Dear Clara,

The oxide you deposited from TEOS (tetraethyl orthosilicate) on a bare Si wafer takes up water through its free face, and the wafer curvature drifts while it does so. The six problems below lead from the local stress to the curvature at a given time.

Conventions: tensile stress is positive. The film has constant thickness $h$. The coordinate $z$ runs from $0$ at the wafer to $h$ at the free face. The mobile water content is $c(z,t)$, and $D$ is its diffusivity.

The premises are these. Diffusion is one-dimensional with constant $D$, and no reaction consumes water. The wafer is impermeable. The film starts with uniform content $c_0$, and from $t=0$ on its free face is held at $c_s>c_0$. The local in-plane stress, taken at fixed in-plane strain, is linear in the water content.

\section*{Problem 1: from local stress to mean stress}

Let the local stress be
\begin{equation}
\sigma(z,t)=\sigma_0-B\,[c(z,t)-c_0],
\label{eq:local}
\end{equation}
with constant $B>0$, so that water makes the film more compressive. Express the fractional change of the thickness-averaged stress through the dimensionless deficit
\begin{equation}
u=\frac{c_s-c}{c_s-c_0},\qquad x=\frac{z}{h},\qquad \tau=\frac{Dt}{h^2}.
\label{eq:scaled}
\end{equation}

\textbf{Solution.} Since $c-c_0=(c_s-c_0)(1-u)$, averaging (\ref{eq:local}) over the thickness gives
\begin{equation}
\Delta\bar\sigma(t)=-B(c_s-c_0)\left[1-\int_0^1 u\,dx\right].
\end{equation}
When the film has filled uniformly to $c_s$, $u=0$ and the change is $\Delta\bar\sigma_\infty=-B(c_s-c_0)$. The ratio is
\begin{equation}
F\equiv\frac{\Delta\bar\sigma(t)}{\Delta\bar\sigma_\infty}=1-\int_0^1 u\,dx .
\label{eq:F}
\end{equation}
The coefficient $B$ has cancelled: $F$ is the fractional water uptake, whatever the sign of the stress response.

\section*{Problem 2: the water profile}

Find $u(x,\tau)$.

\textbf{Solution.} The diffusion equation and its conditions become
\begin{equation}
\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial x^2},\qquad
\left.\frac{\partial u}{\partial x}\right|_{x=0}=0,\qquad u(1,\tau)=0,\qquad u(x,0)=1 .
\end{equation}
The first boundary condition expresses zero flux into the wafer. It selects the modes $\cos(kx)\,e^{-k^2\tau}$, and the second requires $\cos k=0$, hence
\begin{equation}
k_n=\frac{(2n+1)\pi}{2},\qquad n=0,1,2,\dots
\end{equation}
These cosines are orthogonal on $0<x<1$ and each has squared norm $1/2$. Projecting the initial value $1$ on them gives the amplitudes
\begin{equation}
a_n=2\int_0^1\cos(k_nx)\,dx=\frac{2(-1)^n}{k_n},
\end{equation}
and therefore
\begin{equation}
u(x,\tau)=\sum_{n=0}^{\infty}\frac{2(-1)^n}{k_n}\cos(k_nx)\,e^{-k_n^2\tau}.
\label{eq:u}
\end{equation}
Every term decays, so the film does approach the uniform content $c_s$ used in Problem 1.

\section*{Problem 3: the stress drift}

Average the profile and obtain $F(t)$.

\textbf{Solution.} Each cosine integrates to $(-1)^n/k_n$. The two alternating signs multiply to $+1$, which leaves $2/k_n^2=8/[\pi^2(2n+1)^2]$ in front of each exponential. Equation (\ref{eq:F}) becomes
\begin{equation}
F(t)=1-\frac{8}{\pi^2}\sum_{n=0}^{\infty}\frac{1}{(2n+1)^2}
\exp\left[-\frac{(2n+1)^2\pi^2Dt}{4h^2}\right].
\label{eq:series}
\end{equation}
At $t=0$ the sum is $\sum(2n+1)^{-2}=\pi^2/8$, so $F(0)=0$.

\section*{Problem 4: the early drift and its error}

Show that $F$ starts as a square root of time, and bound the error of that law.

\textbf{Solution.} For $\tau>0$ differentiate (\ref{eq:series}) term by term. The summand is even about $n=-1/2$, so the sum extends over all integers:
\begin{equation}
\frac{dF}{d\tau}=2\sum_{n=0}^{\infty}e^{-(n+1/2)^2\pi^2\tau}
=\sum_{n=-\infty}^{\infty}e^{-(n+1/2)^2\pi^2\tau}.
\end{equation}
Poisson's summation formula replaces the Gaussian by its Fourier transform, and the shift by $1/2$ supplies the sign $(-1)^m$:
\begin{equation}
\frac{dF}{d\tau}=\frac{1}{\sqrt{\pi\tau}}\left[1+2\sum_{m=1}^{\infty}(-1)^m e^{-m^2/\tau}\right].
\label{eq:poisson}
\end{equation}
As $\tau\to0$ the bracket tends to $1$. Integration from $F(0)=0$ gives
\begin{equation}
F\simeq F_{\rm early}=2\sqrt{\frac{\tau}{\pi}}=2\sqrt{\frac{Dt}{\pi h^2}} .
\label{eq:early}
\end{equation}
The sum in (\ref{eq:poisson}) alternates with decreasing terms, so the bracket lies between $1-2e^{-1/\tau}$ and $1$. Because $e^{-1/\tau}$ grows with $\tau$, integration yields
\begin{equation}
0<\frac{F_{\rm early}-F}{F_{\rm early}}<2e^{-1/\tau}.
\label{eq:bound}
\end{equation}
The early law thus overestimates the drift. At $\tau=\pi/16$, where it predicts $F=1/2$, the bound on its relative error is 0.0123.

\section*{Problem 5: what the curvature reports}

The stress is nonuniform through the film during uptake. Show that the curvature of a free wafer of thickness $h_s$ nevertheless follows the mean stress, to leading order in $h/h_s$.

\textbf{Solution.} Take a (001) wafer, small deflections and a laterally uniform film on one side. Let $y$ be measured from the wafer midplane towards the film, and count the curvature $\kappa$ positive when the film side is concave. The equal in-plane strains in the wafer are $\varepsilon=\varepsilon_0-\kappa y$. With zero normal stress, $C_{11}\varepsilon_z+2C_{12}\varepsilon=0$, and the in-plane stress is $M_s\varepsilon$ with
\begin{equation}
M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:biax}
\end{equation}
The film pulls with force per width $\int_0^h\sigma\,dz=\bar\sigma h$. Its lever arm is $h_s/2+z$, which is $h_s/2$ to leading order; this is why the profile drops out. Balance of moments about the midplane reads
\begin{equation}
-\frac{M_s\kappa h_s^3}{12}+\frac{\bar\sigma h\,h_s}{2}=0 .
\end{equation}
Force balance gives $\varepsilon_0=-\bar\sigma h/(M_sh_s)$, so the wafer strain under the film is $-4\bar\sigma h/(M_sh_s)$. At a fixed ratio of film to wafer modulus, its effect on the film stress is of relative order $h/h_s$ and drops out too. This leaves Stoney's relation, and for the drift
\begin{equation}
\Delta\kappa(t)=\frac{6h\,\Delta\bar\sigma_\infty}{M_sh_s^2}\,F(t).
\label{eq:stoney}
\end{equation}

\section*{Problem 6: the TEOS-based oxide on Si}

An oxide film of 500 nm lies on a (001) Si wafer of 725 $\mu$m. For the model, assume $D=1\,\mathrm{nm^2/s}$ and a final stress change $\Delta\bar\sigma_\infty=-100\,\mathrm{MPa}$. Find the time for half the drift, and the stress and curvature changes after 1, 4, 24 and 100 hours. How can $D$ be read from the curvature record?

\textbf{Solution.} The compiled values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018) give $M_s=180$ GPa through (\ref{eq:biax}). The final curvature change has magnitude 3.17 km$^{-1}$ and is negative: the film side becomes more convex.

Setting $F=1/2$ in (\ref{eq:series}) gives $\tau=0.1967$, compared with $\pi/16=0.1963$ from the early law. The half-time is $\tau h^2/D$, or 13.7 hours in this model. At fixed $D$, doubling the thickness makes it four times as long.

The series and (\ref{eq:stoney}) give the following drift:

\begin{center}
\begin{tabular}{cccccc}
$t$ (hours) & $\tau$ & $F$ & $F_{\rm early}$ & $-\Delta\bar\sigma$ (MPa) & $-\Delta\kappa$ (km$^{-1}$)\\
\hline
1 & 0.0144 & 0.135 & 0.135 & 13.5 & 0.429\\
4 & 0.0576 & 0.271 & 0.271 & 27.1 & 0.858\\
24 & 0.346 & 0.654 & 0.663 & 65.4 & 2.07\\
100 & 1.44 & 0.977 & 1.35 & 97.7 & 3.09
\end{tabular}
\end{center}

In the last row the early law exceeds $1$, whereas the full series stays below $1$.

For your record, insert (\ref{eq:early}) into (\ref{eq:stoney}):
\begin{equation}
\Delta\kappa\simeq\frac{12\,\Delta\bar\sigma_\infty}{M_sh_s^2}\sqrt{\frac{Dt}{\pi}} .
\label{eq:earlykappa}
\end{equation}
The film thickness has cancelled. Two films with the same $D$ and $\Delta\bar\sigma_\infty$ therefore start with the same curvature drift, although their final changes are proportional to $h$. At early times the water has not yet sensed the sealed face.

The plot below shows $|\Delta\kappa|$ against $\sqrt t$ for films of 250 nm and 500 nm, with $D=1\,\mathrm{nm^2/s}$, $\Delta\bar\sigma_\infty=-100\,\mathrm{MPa}$ and the same 725 $\mu$m wafer. Both curves start along the straight line of (\ref{eq:earlykappa}); the thinner film leaves it first and levels off at half the height.

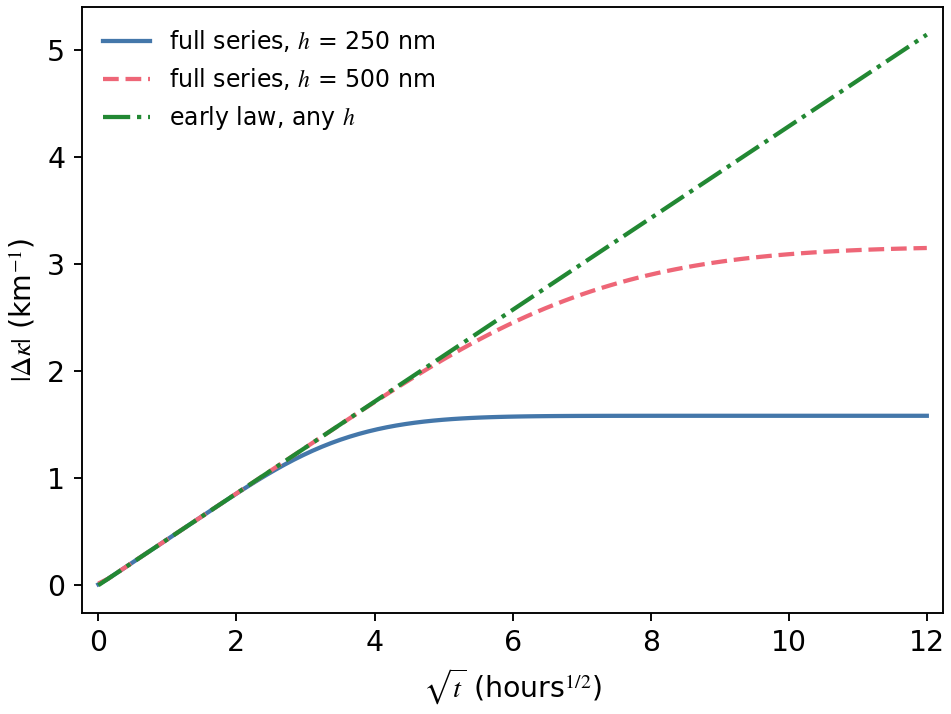

Plot $|\Delta\kappa|$ against $\sqrt t$ and call the initial slope $A$. It fixes the product $|\Delta\bar\sigma_\infty|\sqrt D$, while the plateau $|\Delta\kappa_\infty|$ fixes $|\Delta\bar\sigma_\infty|$. Their ratio gives
\begin{equation}
D=\frac{\pi h^2}{4}\left(\frac{A}{|\Delta\kappa_\infty|}\right)^2 ,
\end{equation}
in which neither the wafer modulus nor the stress coefficient $B$ appears.

Yours,\\
Martin